# Finding drag area and particle emission from a camera's wake

A compact inspection camera hangs in uniform downflow of speed $U$ below a ceiling filter. Let $x$ be the distance below the camera's underside and $r$ the distance from the wake axis. The task is to find the drag area $S=C_DA$, the particle emission rate $G$, the mixing coefficient $\beta$ and the virtual origin $x_0$.

## Data

These values are made for the exercise. The width $\ell$ is the radius at which the velocity deficit is $e^{-1/2}$ of its centre value $u_s$. The peak concentration $c_0$ has the background subtracted.

| Quantity | Value | Relative standard error |
|---|---|---|
| $U$ | 0.45 m/s | 2 % |
| $\ell_1$ at $x_1=$ 0.8 m | 75 mm | 2 % |
| $\ell_2$ at $x_2=$ 2.0 m | 104 mm | 2 % |
| $u_{s2}$ at $x_2$ | 0.020 m/s | 5 % |
| $c_{02}$ at $x_2$ | 3300 m⁻³ | 5 % |

Errors are independent, and the positions are taken as exact.

## Model

The premises are a steady, axisymmetric, isothermal mean flow with $u_s\ll U$, ambient pressure across the wake, and particles that follow the air without loss. Momentum and particles share the eddy diffusivity $\nu_t=\beta u_s\ell$, uniform across each section. The deficit $u_d$ then obeys

$$U\frac{\partial u_d}{\partial x}=\frac{\nu_t}{r}\frac{\partial}{\partial r}\left(r\frac{\partial u_d}{\partial r}\right),\qquad u_d=u_s e^{-r^2/(2\ell^2)}.$$

The concentration obeys the same equation and is assumed to have the same Gaussian profile, with the same axis and width. Substituting the Gaussian gives $U\,d\ell/dx=\beta u_s$.

To leading order in $u_s/U$, the drag $\tfrac12\rho U^2S$ equals $\rho U\int u_d\,dA=2\pi\rho U\ell^2u_s$, and $G=U\int c\,dA=2\pi U\ell^2c_0$. Hence

$$u_s=\frac{SU}{4\pi\ell^2},\qquad \ell^3=\frac{3\beta S}{4\pi}(x-x_0),$$

$$c_0=\frac{G}{2\pi U}\left[\frac{3\beta S}{4\pi}(x-x_0)\right]^{-2/3}.$$

## Inversion

The centre values at $x_2$ give

$$S=\frac{4\pi\ell_2^2u_{s2}}{U},\qquad G=2\pi U\ell_2^2c_{02}.$$

With $\Delta x=x_2-x_1$ and $q=\ell_1^3/(\ell_2^3-\ell_1^3)$, the two widths give

$$\beta=\frac{U(\ell_2^3-\ell_1^3)}{3\ell_2^2u_{s2}\,\Delta x},\qquad x_0=x_1-q\,\Delta x.$$

## Errors

Write $s_i$ for the relative standard error of datum $i$, with $s_\ell$ common to both widths. Differentiating the logarithms of $S$ and $G$ gives, to first order,

$$\left(\frac{\sigma_S}{S}\right)^2=4s_\ell^2+s_u^2+s_U^2,\qquad \left(\frac{\sigma_G}{G}\right)^2=4s_\ell^2+s_c^2+s_U^2.$$

For $\beta$, the logarithmic derivatives with respect to $\ell_2$ and $\ell_1$ are $1+3q$ and $-3q$, so

$$\left(\frac{\sigma_\beta}{\beta}\right)^2=\left[(1+3q)^2+9q^2\right]s_\ell^2+s_u^2+s_U^2.$$

Since $dq=3q(1+q)(d\ln\ell_1-d\ln\ell_2)$,

$$\sigma_{x_0}=3\sqrt2\,q(1+q)\,\Delta x\,s_\ell.$$

## Result

| Parameter | Estimate | Standard error |
|---|---|---|
| $S$ | 60.4 cm² | 4.1 cm² |
| $G$ | 101 s⁻¹ | 6.8 s⁻¹ |
| $\beta$ | 0.406 | 0.035 |
| $x_0$ | 0.08 m | 0.10 m |

The virtual origin lies within one standard error of the camera's underside.

A straight line through the two cubed widths reaches zero at $x_0=$ 0.08 m, close to the underside at $x=0$. The line is the model's $\ell^3$ against $x$, with $S$ and $\beta$ held at their estimates of 60.4 cm² and 0.406; its part below zero is only the continuation of the line and has no physical meaning.

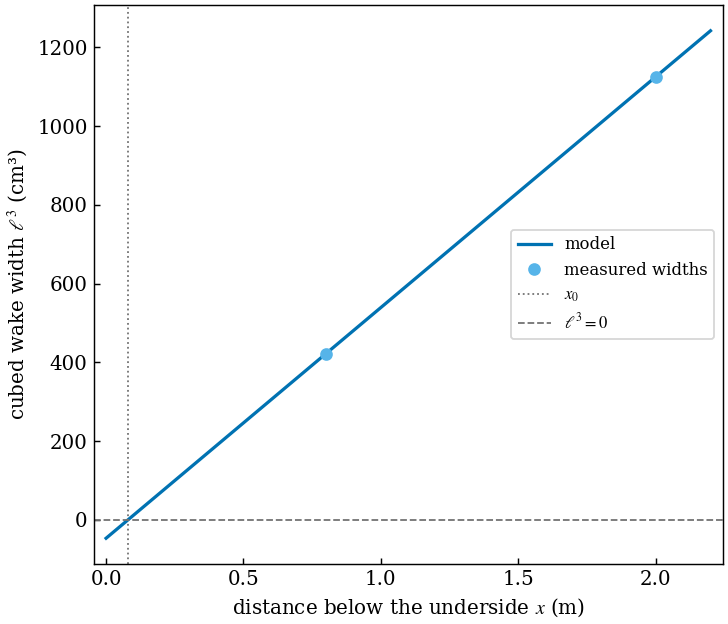

Keeping the mean product terms $-u_d^2$ and $-u_dc$ in the two flux integrals multiplies both $S$ and $G$ by $1-u_{s2}/(2U)$. This lowers each by 2.2 %, which is less than its standard error.